# How strongly does weak scattering suppress sheet-to-sheet recess differences in a nanosheet stack?

**Question.** I have three equal silicon sheets stacked with a vertical period of 15 nm, repeated sideways as a grating, and I probe them at a wavelength of 13.5 nm near grazing incidence. The lateral recess may differ from sheet to sheet. How does the scattered amplitude respond to the patterns $(1,-1)$, $(1,-2,1)$ and so on, with alternating binomial coefficients? Which recess differences are suppressed when the vertical phase per period is small, and does the measured reflectance follow the same law?

---

**Answer.** Let $q$ be the *vertical* component of the scattering vector and $L$ the vertical period. The alternating binomial pattern of order $k$ changes the amplitude in proportion to

$$|2\sin(qL/2)|^k .$$

For $qL\ll1$ this is $(qL)^k$. The suppression belongs to patterns whose low vertical moments vanish; rapid alternation from sheet to sheet does not suffice. The reflectance obeys a different law, derived in section 6.

## 1. Premises and conventions

- The lines run along $y$ and repeat along $x$ with period $P$. The $z$ axis points up.
- The plane of incidence is $xz$, the electric field lies along $y$, and the time factor is $e^{-i\omega t}$.
- The medium is nonmagnetic, with relative permittivity $1+\chi(x,z)$. Outside the sheets $\chi=0$; inside them $\chi$ has one common value, which may be complex.
- There is no substrate reflection.
- Scattering is weak: inside the sheets the field is replaced by the incident field.
- Sheet $j=0,1,\dots,N-1$ is a rectangle of thickness $t<L$, centred at $x=0$, $z=jL$ in each grating cell.
- The reference width is $w$. An additional recess $u_j$ on each side makes the width $w-2u_j$. A negative $u_j$ means less recess than in the reference.

The glancing angle $\alpha$ is measured from the horizontal. With $k_0=2\pi/\lambda$, the incident field of unit amplitude is

$$E_{\rm in}=e^{i(k_xx-k_zz)},\qquad k_x=k_0\cos\alpha,\quad k_z=k_0\sin\alpha .$$

## 2. From the wave equation to the amplitude of one order

The field points along $y$ and does not depend on $y$, so its divergence is zero. Maxwell's equations then reduce to the scalar equation $\nabla^2E+k_0^2(1+\chi)E=0$. Write $E=E_{\rm in}+E_s$. Since $E_{\rm in}$ solves the equation with $\chi=0$,

$$(\nabla^2+k_0^2)E_s=-k_0^2\chi\,(E_{\rm in}+E_s)\simeq-k_0^2\chi E_{\rm in}.$$

The last step is the weak-scattering premise. The grating period allows the expansion

$$E_s=\sum_m E_m(z)\,e^{i(k_x+g_m)x},\qquad g_m=\frac{2\pi m}{P}.$$

Projecting on one order gives

$$E_m''+\kappa_m^2E_m=-k_0^2\chi_m(z)e^{-ik_zz},$$

$$\chi_m(z)=\frac1P\int_{-P/2}^{P/2}\chi(x,z)e^{-ig_mx}\,dx,\qquad \kappa_m^2=k_0^2-(k_x+g_m)^2 .$$

Take a propagating order, $\kappa_m>0$. The function $e^{i\kappa_m|z-z'|}$ is outgoing on both sides of $z'$, and its slope jumps by $2i\kappa_m$ there. Multiplied by $i/(2\kappa_m)$, it therefore answers a source $-\delta(z-z')$. Superposition gives

$$E_m(z)=\frac{ik_0^2}{2\kappa_m}\int e^{i\kappa_m|z-z'|}\chi_m(z')e^{-ik_zz'}\,dz'.$$

Above the stack $|z-z'|=z-z'$, so $E_m=r_me^{i\kappa_mz}$ with

$$r_m=\frac{ik_0^2}{2\kappa_m}\int\chi_m(z')e^{-iqz'}\,dz',\qquad q=\kappa_m+k_z .$$

This fixes the meaning of $q$. For the specular order, $m=0$ and $\kappa_0=k_z$, hence

$$q=\frac{4\pi}{\lambda}\sin\alpha .$$

## 3. What a recess does to one sheet

The double integral over a rectangular sheet factorises. For width $W$ the lateral factor is

$$\int_{-W/2}^{W/2}e^{-ig_mx}\,dx=\frac{2\sin(g_mW/2)}{g_m},$$

with the value $W$ at $g_m=0$. The vertical factor is

$$\int_{jL-t/2}^{jL+t/2}e^{-iqz}\,dz=T\,e^{-ijqL},\qquad T=\frac{2\sin(qt/2)}{q}.$$

Put $W=w-2u_j$ and differentiate the lateral factor at $u_j=0$. To first order it changes by $-2u_j\cos(g_mw/2)$. For the specular order the change is $-2u_j$ without any expansion, because the factor is then the width itself.

The sheets are equal and equally spaced, so they share every factor except $u_j$ and the phase. With $\varphi=qL$,

$$\delta r_m=B\,S(\varphi),\qquad S(\varphi)=\sum_{j=0}^{N-1}u_je^{-ij\varphi},\qquad B=-\frac{ik_0^2\chi}{\kappa_mP}\,T\cos\frac{g_mw}{2}.$$

## 4. The binomial patterns

Let the recess changes be

$$u_j=d\,(-1)^j\binom kj,\qquad j=0,\dots,k,\qquad k\le N-1,$$

and zero on any other sheet. Here $d>0$ is a length. The binomial theorem gives

$$S=d\sum_{j=0}^k\binom kj(-e^{-i\varphi})^j=d\,(1-e^{-i\varphi})^k .$$

Taking out half the phase,

$$1-e^{-i\varphi}=e^{-i\varphi/2}\left(e^{i\varphi/2}-e^{-i\varphi/2}\right)=2i\,e^{-i\varphi/2}\sin\frac{\varphi}{2}.$$

Therefore

$$\boxed{\;|\delta r_m|=|B|\,d\,\left|2\sin\frac{qL}{2}\right|^k\;}$$

Moving the pattern up by $s$ sheets multiplies $S$ by $e^{-is\varphi}$ and leaves the modulus unchanged.

Since $2\sin(\varphi/2)/\varphi\to1$ as $\varphi\to0$, the sum obeys $|S|/d\to|qL|^k$ to leading order. At fixed $q$ and $d$, all orders share the same $B$, so each further order costs one factor $|2\sin(qL/2)|$. For $0<qL<\pi$ this factor is below 1 precisely when $qL<\pi/3$. In the specular order that condition reads

$$\sin\alpha<\frac{\lambda}{12L}.$$

## 5. Which differences are suppressed

A general recess pattern can be expanded in the same factors. Let $y=1-e^{-i\varphi}$. Then $e^{-ij\varphi}=(1-y)^j$, and

$$S=\sum_{k=0}^{N-1}c_k\,y^k,\qquad c_k=(-1)^k\sum_{j=0}^{N-1}\binom jk u_j .$$

As $\varphi\to0$, the lowest $k$ with $c_k\neq0$ sets the leading power, because $|y|/|\varphi|\to1$.

The polynomials $\binom j0,\dots,\binom j{k-1}$ span all polynomials in $j$ of degree below $k$. So $c_0,\dots,c_{k-1}$ all vanish exactly when

$$\sum_j j^nu_j=0\qquad\text{for }n=0,\dots,k-1 .$$

That is the criterion for suppression by at least $(qL)^k$.

For three sheets,

$$c_0=u_0+u_1+u_2,\qquad c_1=-(u_1+2u_2),\qquad c_2=u_2 .$$

Three consequences follow:

- The pattern $d(1,-1,1)$ alternates at every sheet, yet $c_0=d$. Its amplitude change tends to $Bd$ and is not suppressed.
- The pattern $d(1,-1,0)$ has $c_0=0$ and $c_1=d$. It is suppressed by one power.
- Setting $c_0=c_1=0$ forces $u_1=-2u_2$ and $u_0=u_2$. So $(1,-2,1)$ is, up to a factor, the one nonzero pattern suppressed by two powers, and no nonzero three-sheet pattern is suppressed by more.

**How weak must the scattering be?** Suppose that multiple scattering changes the contribution of sheet $j$ by a relative amount $\epsilon_j$, with $|\epsilon_j|\le\epsilon$. For a binomial pattern the sum $S$ then changes by at most

$$\epsilon\,d\sum_{j=0}^k\binom kj=2^k\epsilon\,d .$$

Compared with $d\,|2\sin(\varphi/2)|^k$, this is small if

$$\epsilon\ll\left|\sin\frac{qL}{2}\right|^k .$$

This sufficient condition becomes stricter with every order.

## 6. What the reflectance sees

Take three sheets and the specular order. The reference amplitude contains $w\sum_je^{-ij\varphi}$ where the change contains $-2\sum_ju_je^{-ij\varphi}$. All other factors cancel in the ratio:

$$\rho=\frac{\delta r_0}{r_0}=-\frac2w\,\frac{u_0+u_1e^{-i\varphi}+u_2e^{-2i\varphi}}{1+e^{-i\varphi}+e^{-2i\varphi}} .$$

Factor $e^{-i\varphi}$ out of numerator and denominator, and let $D=1+2\cos\varphi\neq0$:

$$\rho=-\frac{2}{wD}\left(u_0e^{i\varphi}+u_1+u_2e^{-i\varphi}\right).$$

The specular reflectance is $R=|r_0|^2$. Its relative change is

$$\frac{\Delta R}{R}=|1+\rho|^2-1=2\,\mathrm{Re}\,\rho+|\rho|^2,$$

$$2\,\mathrm{Re}\,\rho=-\frac{4}{wD}\left[u_1+(u_0+u_2)\cos\varphi\right].$$

The linear part does not contain $u_0-u_2$. It is therefore blind to a recess that grows on the top sheet and shrinks equally on the bottom sheet.

Now insert the binomial patterns, using $|y|^2=4\sin^2(\varphi/2)=2-2\cos\varphi$:

| order $k$ | $(u_0,u_1,u_2)/d$ | $\lvert\rho\rvert$ | $2\,\mathrm{Re}\,\rho$ |
|---|---|---|---|
| 0 | $(1,0,0)$ | $2d/(w\lvert D\rvert)$ | $-4d\cos\varphi/(wD)$ |
| 1 | $(1,-1,0)$ | $2d\lvert y\rvert/(w\lvert D\rvert)$ | $2d\lvert y\rvert^2/(wD)$ |
| 2 | $(1,-2,1)$ | $2d\lvert y\rvert^2/(w\lvert D\rvert)$ | $4d\lvert y\rvert^2/(wD)$ |

The amplitude falls by one factor $|y|$ per order. The linear reflectance change does not: orders 1 and 2 both scale as $(qL)^2$, and order 2 gives twice the change of order 1.

The reason is the phase. For order 1,

$$\rho=-\frac{2d}{wD}\left(e^{i\varphi}-1\right),$$

whose leading term is proportional to $i\varphi$. It is in quadrature with the reference amplitude and drops out of $2\,\mathrm{Re}\,\rho$. For order 2, $\rho=2d|y|^2/(wD)$ is real and interferes fully.

## 7. Numerical illustration

Take $L=$ 15 nm, $\lambda=$ 13.5 nm, and specular reflection at a glancing angle of 2°. The model has an assumed sheet width $w=$ 20 nm and an assumed recess step $d=$ 0.5 nm per side. The values of $\chi$, $t$ and $P$ cancel in $\rho$. The numbers below are thus the model's weak-contrast limit, $\chi\to0$ at fixed angle, without a substrate reflection.

The vertical phase per period is

$$\varphi=\frac{4\pi L}{\lambda}\sin\alpha,$$

which gives 0.487 rad. The suppression factor per order, $2\sin(\varphi/2)$, is 0.482, and its square is 0.233. The small-phase forms $\varphi$ and $\varphi^2$ give 0.487 and 0.237.

| order $k$ | amplitude change $\lvert\rho\rvert$ (%) | linear part $2\,\mathrm{Re}\,\rho$ (%) | full $\Delta R/R$ (%) |
|---|---|---|---|
| 0 | 1.81 | −3.19 | −3.16 |
| 1 | 0.872 | 0.421 | 0.428 |
| 2 | 0.421 | 0.841 | 0.843 |

The amplitude column decreases by the same factor at each step. In the reflectance, the second-order pattern gives a larger change than the first-order one.

The glancing angle $\alpha$ is varied in the figure, which shows the magnitude of the full relative reflectance change for the three patterns, with $L=$ 15 nm, $\lambda=$ 13.5 nm, $w=$ 20 nm and $d=$ 0.5 nm held fixed. Towards small angles the order-0 curve levels off, while those of orders 1 and 2 fall in parallel as $\alpha^2$, with order 2 about twice as high as order 1.

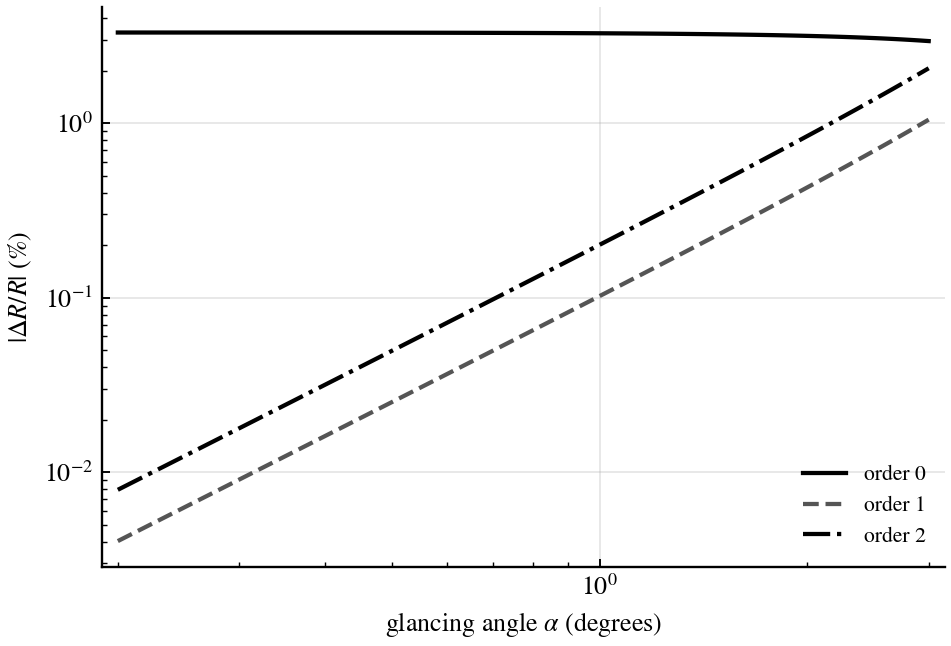

The condition from section 5 for order 2 is $\epsilon\ll\sin^2(\varphi/2)$, with a right-hand side of 0.0582. The limiting angle from section 4, where $\sin\alpha=\lambda/(12L)$, is 4.30°. The chosen angle lies below it, so each higher binomial order has a smaller amplitude here.